\section*{First Born cross-section for 3 MeV protons on beryllium}

\subsection*{Question}

A proton of kinetic energy $E=$ 3 MeV enters a beryllium X-ray window. I model its collision with one atom by the screened Coulomb potential
\begin{equation}
V(r)=\frac{A}{r}\,e^{-r/a},\qquad A=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},
\end{equation}
with $Z_1=1$, $Z_2=4$ and an assumed screening length $a=$ 0.03 nm. The atom is free and initially at rest, its mass is $M_2=$ 9.012 amu, and the motion is non-relativistic. My constants are

\begin{itemize}
\item $m_pc^2=$ 938.3 MeV and $M_2c^2=$ 8395 MeV
\item $\hbar c=$ 197.3 eV nm
\item $e^2/(4\pi\varepsilon_0)=$ 1.440 eV nm
\end{itemize}

To first Born order, and with $\Theta$ the centre-of-mass scattering angle, what are

\begin{enumerate}
\item the differential cross-section at $\Theta=$ 0.2 mrad,
\item the total cross-section,
\item the angle below which half of the scatterings fall?
\end{enumerate}

\subsection*{Answer}

\textbf{Amplitude.} Let $\mu$ be the reduced mass, $v$ the relative speed, $k=\mu v/\hbar$ and $q=2k\sin(\Theta/2)$. To first order in $V$,
\begin{equation}
f=-\frac{\mu}{2\pi\hbar^2}\int V e^{i\mathbf q\cdot\mathbf r}\,d^3r
=-\frac{2\mu A}{\hbar^2 q}\int_0^\infty e^{-r/a}\sin(qr)\,dr
=-\frac{2\mu A}{\hbar^2}\,\frac{1}{q^2+a^{-2}} .
\end{equation}
Divide numerator and denominator by $4k^2$ and use $\hbar^2k^2=2\mu E_c$, where $E_c=\mu v^2/2$. With
\begin{equation}
d=\frac{A}{E_c},\qquad h=\left(\frac{\hbar}{2\mu va}\right)^2,
\end{equation}
where $h$ is a dimensionless screening parameter, this gives
\begin{equation}
\frac{d\sigma}{d\Omega}=|f|^2=\frac{(d/4)^2}{\left[\sin^2(\Theta/2)+h\right]^2}.
\end{equation}

\textbf{Total.} Put $x=\sin^2(\Theta/2)$, so that $d\Omega=2\pi\sin\Theta\,d\Theta=4\pi\,dx$:
\begin{equation}
\sigma=\frac{\pi d^2}{4}\int_0^1\frac{dx}{(x+h)^2}=\frac{\pi d^2}{4h(1+h)} .
\end{equation}
Screening makes this finite: as $a\to\infty$, $h\to0$ and $\sigma$ diverges.

\textbf{Half of the scatterings.} Stopping the integral at $x$ gives the fraction $x(1+h)/(x+h)$. Setting it to $1/2$ yields
\begin{equation}
\sin^2\frac{\Theta_{1/2}}{2}=\frac{h}{1+2h}.
\end{equation}

\textbf{Collision parameters.} The reduced mass gives $\mu c^2=$ 844 MeV. The speed is $v=\sqrt{2E/m_p}$, so $v/c=$ 0.0800. The centre-of-mass energy is $E_c=E\,M_2/(m_p+M_2)=$ 2.70 MeV. Then

\begin{itemize}
\item $d=4\times$ 1.44 eV nm / (2.70 MeV) $=$ 2.13 fm
\item $2\sqrt h=\hbar c/[\mu c^2\,(v/c)\,a]=$ 97.5 $\mu$rad
\end{itemize}

\textbf{Results.}

\begin{enumerate}
\item At 0.2 mrad, $|f|=d/\{4[\sin^2(\Theta/2)+h]\}=$ 43.1 nm. Squaring gives $d\sigma/d\Omega=$ 1860 nm$^2$/sr. This is 0.653 times the unscreened ($h=0$) value at the same angle.
\item The length $d/(2\sqrt h)$ is 0.219 \AA, so $\sigma=\pi[d/(2\sqrt h)]^2/(1+h)=$ 0.151 \AA$^2$.
\item $\Theta_{1/2}=$ 97.5 $\mu$rad.
\end{enumerate}

These are first-order values for the model potential with the assumed $a$, not measured cross-sections of beryllium.

Unlike the unscreened ($h=0$) cross-section, which keeps rising towards small angles, the screened one levels off; both are plotted against $\Theta$ for $E=$ 3 MeV, the screened one with $a=$ 0.03 nm. The curves separate as $\Theta$ falls towards $\Theta_{1/2}$ and merge at large angles.

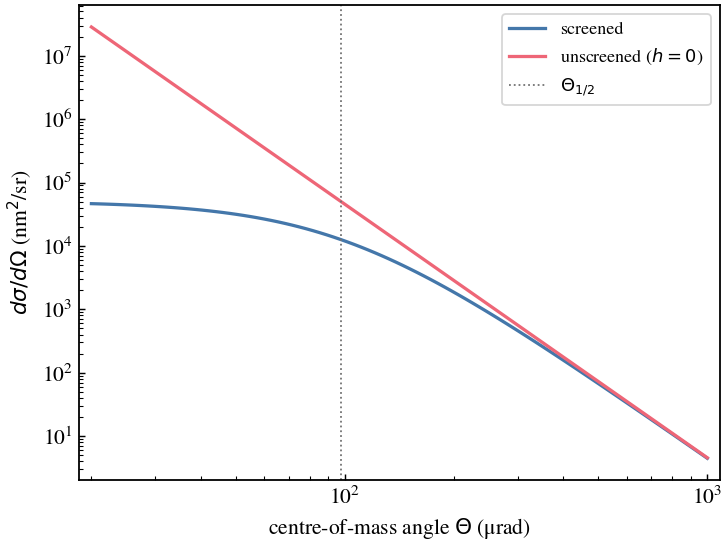

